\section*{Where a side contact stops being diffusive: limits and scaling of the two-flux model}

\textbf{The model.} A semiconducting nanotube lies under a palladium side contact from $x=0$, the edge facing the channel, to $x=L$, where no current leaves the tube. Carriers moving toward $+x$ carry the current $F_+$, those moving toward $-x$ the current $F_-$. Both are counted as excess over equilibrium with the metal, which sits at one potential. Per unit length, a carrier is absorbed by the metal with rate $a$ and reversed with rate $s$. The response is linear, the fluxes add without interference, and $a$ and $s$ depend on neither position nor energy:
\begin{equation}
\frac{dF_+}{dx}=-(a+s)F_++sF_-,\qquad
\frac{dF_-}{dx}=(a+s)F_--sF_+ .
\end{equation}

The gate holds the Fermi level so far inside a subband that $N$ spin-resolved channels are open over the whole thermal window. Then $F_\pm=V_\pm/R_Q$ with $R_Q=h/(Ne^2)$, where $V_\pm$ is the potential of each flux relative to the metal. The contact resistance is the mean potential at the edge divided by the current:
\begin{equation}
R_c=\left.\frac{(V_++V_-)/2}{F_+-F_-}\right|_{x=0}
=\frac{R_Q}{2}\left.\frac{F_++F_-}{F_+-F_-}\right|_{x=0}.
\end{equation}

\subsection*{1. Dimensional analysis}

\textbf{Predict:} on how many dimensionless numbers can $R_c/R_Q$ depend?

Two. The rates $a$, $s$ and the length $L$ share one dimension, so
\begin{equation}
\frac{R_c}{R_Q}=\Phi\!\left(aL,\frac{s}{a}\right).
\end{equation}

To find $\Phi$, add and subtract the flux equations. With $S=F_++F_-$ and $D=F_+-F_-$,
\begin{equation}
\frac{dS}{dx}=-(a+2s)D,\qquad \frac{dD}{dx}=-aS .
\end{equation}

\textbf{Predict:} what is the decay length?

Eliminating $D$ gives $S''=a(a+2s)S$. With $D(L)=0$ the solution is $S\propto\cosh[(L-x)/L_T]$, and therefore
\begin{equation}
L_T=\frac{1}{\sqrt{a(a+2s)}},\qquad
R_c=\frac{R_Q}{2}\sqrt{1+\frac{2s}{a}}\,\coth\frac{L}{L_T}.
\label{eq:full}
\end{equation}

For $L\to\infty$ the flux equation for $F_+$ gives the reflection $r=F_-/F_+=s/(a+s+1/L_T)$ at the edge, and $(1-r)/(1+r)=\sqrt{a/(a+2s)}$, in agreement with (\ref{eq:full}).

Below, $y=2R_c/R_Q$ and $z=L/L_T$.

\subsection*{2. Varying the length}

\textbf{Predict:} does backscattering matter in a very short contact?

Dividing the series of $\cosh z$ and $\sinh z$ gives $z\coth z=1+z^2/3+O(z^4)$. Since $y=(z\coth z)/(aL)$,
\begin{equation}
R_c\simeq\frac{R_Q}{2aL}+\frac{R_Q(a+2s)L}{6}\qquad(L\ll L_T).
\label{eq:short}
\end{equation}
The leading term does not contain $s$; backscattering enters through the correction.

For $L\gg L_T$, $\coth z\simeq1+2e^{-2z}$, so the approach to the long-contact value is exponential:
\begin{equation}
R_c\simeq\frac{R_Q}{2}\sqrt{1+\frac{2s}{a}}\left(1+2e^{-2L/L_T}\right).
\end{equation}

The two leading terms cross at $L=L_T$, where the full result exceeds their common value by the factor $\coth1=1.31$. To come within a fraction $\delta$ of the long-contact value, solve $\coth z=1+\delta$:
\begin{equation}
L_\delta=\frac{L_T}{2}\ln\frac{2+\delta}{\delta}.
\end{equation}

\subsection*{3. Varying the backscattering}

For $s\to0$ at fixed $a$ and $L$, expand (\ref{eq:full}) to first order in $s/a$:
\begin{equation}
y\simeq\coth(aL)+\frac{s}{a}\left[\coth(aL)-\frac{aL}{\sinh^2(aL)}\right].
\end{equation}
In a long contact this becomes $y\simeq1+s/a$, with $L_T\simeq(1/a)(1-s/a)$. The limit $R_c=R_Q/2$ is one contact's share of the quantum resistance: two such contacts joined by a scattering-free channel give $R_Q$ in total.

\textbf{Predict:} which power of $s$ governs the opposite limit?

For $s\to\infty$ at fixed $a$ and $L$, $L_T$ shrinks to zero, so the contact becomes long, and
\begin{equation}
y\simeq\sqrt{\frac{2s}{a}}\left(1+\frac{a}{4s}\right),\qquad
L_T\simeq\frac{1}{\sqrt{2as}}\left(1-\frac{a}{4s}\right).
\end{equation}
The leading terms are the diffusive transmission-line result. The tube has resistance $\rho=R_Qs$ per length and leaks to the metal with conductance $g=2a/R_Q$ per length, so that $\sqrt{\rho/g}=R_Q\sqrt{s/(2a)}$ and $1/\sqrt{\rho g}=1/\sqrt{2as}$.

In a long contact the leading terms $1$ and $\sqrt{2s/a}$ cross at $s=a/2$, where $y=\sqrt2$. In a finite contact with $aL<1$, growing $s$ first carries the contact from short to long, at
\begin{equation}
s^*=\frac12\left(\frac{1}{aL^2}-a\right).
\end{equation}
If $aL>1$, then $L>L_T$ even without backscattering.

\subsection*{4. Varying the absorption}

For $a\to0$ at fixed $s$ and $L$, $z\to0$ and
\begin{equation}
R_c\simeq\frac{R_Q}{2aL}+\frac{R_QsL}{3}.
\end{equation}
The correction is one third of the resistance $\rho L$ of the covered tube.

For $a\to\infty$, $y\simeq1+s/a$. The condition $L=L_T$ separates weak from strong absorption at
\begin{equation}
a^*=-s+\sqrt{s^2+\frac{1}{L^2}} .
\end{equation}

\textbf{Predict:} can the three leading laws meet at one point?

\begin{center}
\begin{tabular}{lll}
Regime & Conditions & Leading $y$\\ \hline
Short & $L\ll L_T$ & $1/(aL)$\\
Long, ballistic & $L\gg L_T$, $s\ll a$ & $1$\\
Long, diffusive & $L\gg L_T$, $s\gg a$ & $\sqrt{2s/a}$
\end{tabular}
\end{center}

Yes: all three equal $1$ at $aL=1$, $s/a=1/2$. The full result there is $y=\sqrt2\coth\sqrt2=1.59$.

\subsection*{5. Numbers for contacts of 10 to 300 nm}

The model parameters are assumed: $N=4$ channels, an absorption length $1/a=50$ nm, and two tubes. Tube A has an assumed backscattering length $1/s=200$ nm, tube B an assumed 5 nm. Then $R_Q=6.45$ k$\Omega$, and $L_T$ is 40.8 nm for A and 10.9 nm for B.

\textbf{Predict:} at which end of the length range do the two tubes differ more, as a ratio?

\begin{center}
\begin{tabular}{rrr}
$L$ (nm) & $R_c$, tube A (k$\Omega$) & $R_c$, tube B (k$\Omega$)\\ \hline
10 & 16.5 & 20.4\\
30 & 6.31 & 14.9\\
100 & 4.01 & 14.8\\
300 & 3.95 & 14.8
\end{tabular}
\end{center}

At the long end. The ratio B to A is 1.24 at 10 nm and 3.74 at 300 nm, because the leading short-contact term is the same for both tubes.

At what length does each tube leave the common short-contact law? The plot shows $R_c$ against $L$ for both tubes and the leading term $R_Q/(2aL)$, with $N=4$, $1/a=50$ nm and backscattering lengths of 200 nm for A and 5 nm for B held fixed. Both curves start close to the common line and bend away from it around their own $L_T$, at 10.9 nm for B and 40.8 nm for A, to level off at different resistances.

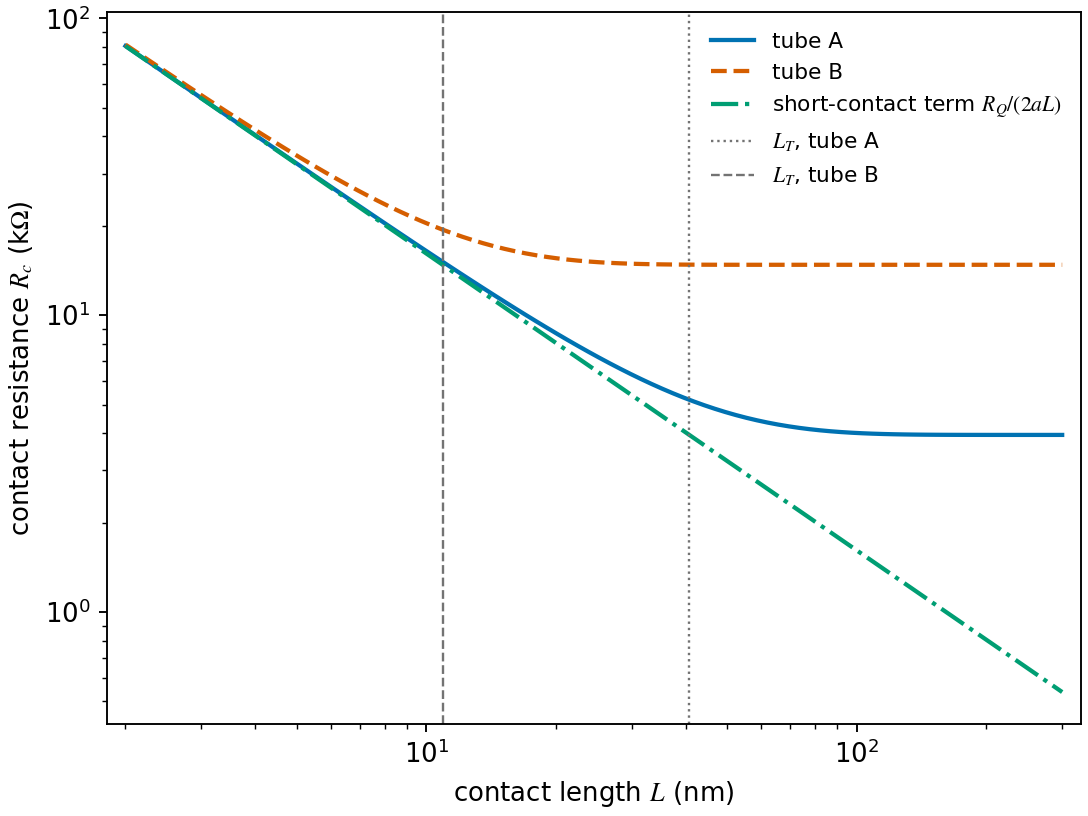

At 10 nm, equation (\ref{eq:short}) gives 16.5 k$\Omega$ for tube A. For long contacts, the ballistic expansion gives $y=1.25$ for A against the full 1.22; the diffusive expansion gives 4.58 for B against 4.58.

The crossover $s^*$ corresponds to a backscattering length of 4.17 nm at $L=10$ nm and 56.2 nm at $L=30$ nm. Thus a contact of 30 nm is on the short side for A and on the long side for B. Coming within a fraction $\delta=0.1$ of the long-contact value takes 62.1 nm for A and 16.6 nm for B.

\textbf{Last prediction:} B has the shorter transfer length and the higher long-contact resistance. Which combination of the two is the same for both tubes?

Their product. From (\ref{eq:full}),
\begin{equation}
R_c(L\to\infty)\,L_T=\frac{R_Q}{2a},
\end{equation}
which is 161 k$\Omega\,$nm here. The backscattering rate cancels, so within the model this product determines $a$ once $R_Q$ is known.